# Silicon emission that relieves clamped oxidation strain

**Lecturer:** Take a flat layer of silicon of area $A$ and thickness $h$ that is about to turn into oxide. It holds $N$ silicon atoms, each with volume $\Omega$, so

$$Ah=N\Omega .$$

In stress-free oxide, the volume per silicon atom is $r\Omega$, with $r>1$. The room taken by the oxygen is included in $r$. We want the fraction $f$ of the original $N$ silicon atoms that must leave the layer if the finished oxide is to be free of elastic strain.

**Student:** That can't have an answer until you say where the oxide is allowed to go.

**Lecturer:** Then here are the premises.

1. The silicon layer is uniform, and all silicon that stays in it becomes SiO$_2$.
2. Free conversion is isotropic: an unconstrained piece grows by the same linear factor in all three directions.
3. The lateral dimensions are fixed, so the oxide has area $A$.
4. The vertical dimension grows by the free linear factor and by no more. No viscous or plastic flow turns width into height.
5. The oxide fills its space without voids, and emitted silicon ends up outside that space.

A linear factor, or stretch, means final length divided by initial length. An elastic stretch is the actual length divided by the stress-free length.

**Student:** And the free linear factor is $r/3$, one third of the expansion for each direction?

**Lecturer:** Volumes multiply. If each edge of a free piece grows by $s$, its volume grows by $s^3$. That volume factor is $r$, because the number of silicon atoms in a free piece is unchanged. Hence

$$s^3=r,\qquad s=r^{1/3}.$$

By premises 3 and 4, the space available to the finished oxide is therefore

$$V_{\text{available}}=A\,(r^{1/3}h)=r^{1/3}N\Omega .$$

**Student:** Without emission the oxide would want $rN\Omega$, which is more.

**Lecturer:** Yes, since $r>r^{1/3}$ for $r>1$. Now let a fraction $f$ leave. The number of silicon atoms that stay is $(1-f)N$, and their stress-free oxide occupies

$$V_{\text{free}}=(1-f)N\,r\Omega .$$

A strain-free oxide has its stress-free volume, and premise 5 says that it fills the available space. So the two volumes must be equal:

$$(1-f)N\,r\Omega=r^{1/3}N\Omega .$$

Dividing by $rN\Omega$ gives $1-f=r^{-2/3}$, and therefore

$$\boxed{f=1-r^{-2/3}}$$

## Does equal volume mean zero strain?

**Student:** I object. You matched volumes. A block can have the right volume and the wrong shape, and then it is still strained.

**Lecturer:** The objection is sound. Equality of volumes shows that this $f$ is necessary. To show that it is also sufficient, I must exhibit a strain-free arrangement.

Divide the silicon layer, seen from above, into square cells of side $a$. In each cell keep a central square of side $r^{-1/3}a$ through the full thickness $h$, and remove the frame around it. Convert the central block freely. Each of its edges grows by $r^{1/3}$, so its new dimensions are

$$r^{1/3}(r^{-1/3}a)=a,\qquad a,\qquad r^{1/3}h .$$

The block now fills its cell, and neighbouring blocks meet without a gap or an overlap. The area is still $A$, and the thickness is $r^{1/3}h$. Each block has its free shape, so the elastic stretch is 1 in all three directions.

**Student:** And the frame holds the right number of atoms?

**Lecturer:** The layer is uniform, so atoms are counted by area. The frame is the fraction

$$\frac{a^2-(r^{-1/3}a)^2}{a^2}=1-r^{-2/3}$$

of the cell. That is the same $f$. The exponent is now easy to read: two directions are clamped, and each of them retains a factor $r^{-1/3}$. The cell side $a$ has dropped out.

## What if fewer atoms leave?

**Student:** Suppose a fraction $g$ leaves, with $g$ different from $f$. Is the strain then really nonzero?

**Lecturer:** Use the same cells, but keep a central square of side $\sqrt{1-g}\,a$. Its oxide would freely have side $\sqrt{1-g}\,r^{1/3}a$, whereas the clamp imposes side $a$. The lateral elastic stretch is the ratio of imposed to free side. Its logarithm is the lateral strain, negative in compression:

$$\varepsilon(g)=\ln\frac{a}{\sqrt{1-g}\,r^{1/3}a}=-\tfrac13\ln r-\tfrac12\ln(1-g).$$

With no emission, $\varepsilon(0)=-\tfrac13\ln r$, which is compressive. The derivative is

$$\frac{d\varepsilon}{dg}=\frac{1}{2(1-g)}>0\qquad(0\le g<1),$$

so the strain rises steadily with emission and crosses zero once. Setting $\varepsilon=0$ gives

$$\ln(1-g)=-\tfrac23\ln r,\qquad g=1-r^{-2/3}=f .$$

For $g<f$ the oxide remains compressed. For $g>f$ it is stretched to fill the clamped area.

**Student:** But a compressed film with a free top surface bulges upward. That breaks your premise about the thickness.

**Lecturer:** Let's see what the bulge does at the end point. Take the oxide as linear, isotropic and elastic, with Young's modulus $Y$ and Poisson ratio $\nu$, and let its top surface carry no load. The vertical stress is zero and both lateral stresses equal $\sigma$. Hooke's law gives

$$\varepsilon=\frac{(1-\nu)\sigma}{Y},\qquad \varepsilon_z=-\frac{2\nu\sigma}{Y}=-\frac{2\nu}{1-\nu}\,\varepsilon .$$

For $0<\nu<\tfrac12$, lateral compression does produce a vertical extension. But that extension is proportional to $\varepsilon$, so it vanishes when $\varepsilon=0$. In the relieved state the thickness is the free one, $r^{1/3}h$. Premise 4 describes this final state, and the bulge on the way there does not alter it.

## Why can't the oxide rise further?

**Student:** Then let it rise further by flowing. If it reaches a thickness $rh$, it has all the volume it wants and no atom has to leave.

**Lecturer:** That is correct, and it shows what premise 4 does. Replace the vertical factor $r^{1/3}$ by a general factor $\lambda$, with $r^{1/3}\le\lambda\le r$, and let flow remove any mismatch of shape. The volume balance becomes

$$(1-f_\lambda)\,r=\lambda,\qquad f_\lambda=1-\frac{\lambda}{r}.$$

At $\lambda=r$ this gives $f_\lambda=0$. At $\lambda=r^{1/3}$ it returns our result.

**Student:** What flow would be needed to avoid emission altogether?

**Lecturer:** The free shape has linear factors $(r^{1/3},r^{1/3},r^{1/3})$, and the desired shape has $(1,1,r)$. Dividing one by the other, the flow must supply

$$(r^{-1/3},\;r^{-1/3},\;r^{2/3}).$$

The product of these factors is 1, so the flow conserves volume. It squeezes the oxide sideways and raises it. Premise 4 forbids this change of shape, which leaves emission to provide the relief.

## Can the strains simply be added?

**Student:** Here is a quicker route. The volume grows by $r-1$. One third of that belongs to each direction and two directions are clamped, so $\tfrac23(r-1)$ of the silicon must go.

**Lecturer:** Your expression is the first term of an expansion about $r=1$. With $r=1+\delta$,

$$1-(1+\delta)^{-2/3}=\tfrac23\delta-\tfrac59\delta^2+\cdots .$$

For a finite expansion it asks for too much. The second derivative of $f$ with respect to $r$ is $-\tfrac{10}{9}r^{-8/3}$, which is negative. The curve therefore lies below its tangent at $r=1$, and that tangent is your $\tfrac23(r-1)$.

$r$ runs from 1 to 3 in the plot, which compares the emitted fraction $f$ with your additive rule. The two curves leave $r=1$ together and then separate steadily. Towards the right your rule even passes 1, which would require more silicon to leave than the layer contains, while $f$ stays below 1.

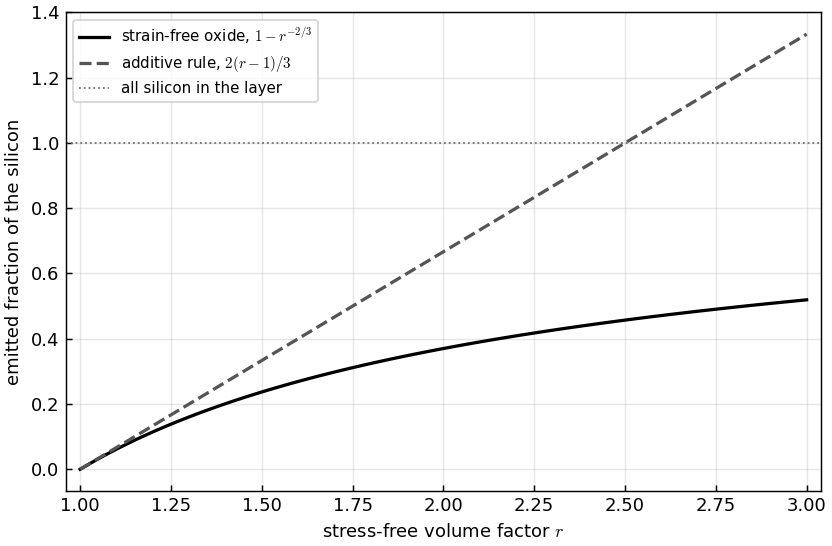

**Student:** Where did my reasoning go wrong? Each piece of it sounded fine.

**Lecturer:** It charges the whole expansion to the original number of atoms. Apply your rule in small steps instead. Let the stress-free volume factor be $\rho$, growing from 1 to $r$, and let $n(\rho)$ be the number of silicon atoms still in the layer. A small step $d\rho$ lengthens each free edge by the fraction

$$d\ln\rho^{1/3}=\frac{d\rho}{3\rho}.$$

The free area then exceeds the clamped area by the fraction $2\,d\rho/(3\rho)$ to first order in the step. To restore the fit, the same fraction of the atoms *still present* must leave:

$$\frac{dn}{n}=-\frac23\,\frac{d\rho}{\rho}.$$

Integrating from $n(1)=N$ gives

$$\ln\frac{n(r)}{N}=-\frac23\int_1^r\frac{d\rho}{\rho}=-\frac23\ln r,\qquad n(r)=N\,r^{-2/3}.$$

The fraction lost is again $1-r^{-2/3}$. Your rule holds for each small step, and the steps multiply.

## A fraction of what?

**Student:** One more try. A free oxide would cover an area larger by the factor $r^{2/3}$. The excess is $r^{2/3}-1$, so isn't that the emitted fraction?

**Lecturer:** It is a ratio with a different denominator. Divide the emitted atoms by the atoms that stay:

$$\frac{f}{1-f}=\frac{1-r^{-2/3}}{r^{-2/3}}=r^{2/3}-1 .$$

So $r^{2/3}-1$ counts emitted atoms per silicon atom built into the oxide, whereas $f$ counts them per silicon atom originally in the layer. Since $1-f<1$, the first number is the larger one.

**Student:** And if an emitted atom is oxidised later?

**Lecturer:** What matters is where its oxide sits. If it sits outside the volume $r^{1/3}Ah$, the balance is unchanged. If it sits inside, the atom belongs to the $(1-f)N$ that stayed, and premise 5 does not let us count it as emitted.

## A densified oxide

**Student:** Now make the oxide denser. Does that call for more emission, because the material is packed more tightly?

**Lecturer:** It calls for less. By densified I mean that the *stress-free* oxide has a smaller volume per silicon atom, hence a smaller $r$. Differentiation gives

$$\frac{df}{dr}=\frac23\,r^{-5/3}>0,$$

so a smaller $r$ lowers $f$.

**Student:** Why do you stress "stress-free"? Squeezing the oxide also makes it denser.

**Lecturer:** Elastic squeezing leaves $r$ as it is and adds the strain that we set out to remove. Putting a squeezed volume into the formula would count the strained state as relieved.

**Student:** Then give me numbers.

**Lecturer:** Take a model densified oxide with $r=$ 2.1, and a reacting silicon layer with $h=$ 1 nm. For the atom count, I assume a silicon density of 5 × 10²² cm$^{-3}$. The emitted fraction is

$f=1-r^{-2/3}=$ 0.390.

Thus 39.0 percent of the silicon leaves the reacting layer and 61.0 percent stays. Per silicon atom built into the oxide, 0.640 atoms are emitted.

**Student:** How many atoms is that per unit area?

**Lecturer:** Multiply the silicon density by $h$ and by each fraction:

| Quantity | Value |
|---|---|
| Silicon originally in the layer | 5.00 × 10¹⁵ cm$^{-2}$ |
| Silicon emitted | 1.95 × 10¹⁵ cm$^{-2}$ |
| Silicon kept in the oxide | 3.05 × 10¹⁵ cm$^{-2}$ |
| Oxide thickness $r^{1/3}h$ | 1.28 nm |

**Student:** I can check the last two rows against each other. The oxide thickness divided by the silicon kept per area is the volume per silicon atom. Dividing that by the volume per atom in silicon gives 2.10, which is the $r$ we started from.

**Lecturer:** So the oxide has its stress-free density. Without emission, the lateral logarithmic strain would have been $-\tfrac13\ln r=$ −0.247. Your additive rule would have demanded a fraction 0.733, which is larger than $f$. And for an assumed undensified model oxide with $r=$ 2.25, the emitted fraction is 0.418, so densification to $r=$ 2.1 lowers the required emission by 2.74 percentage points.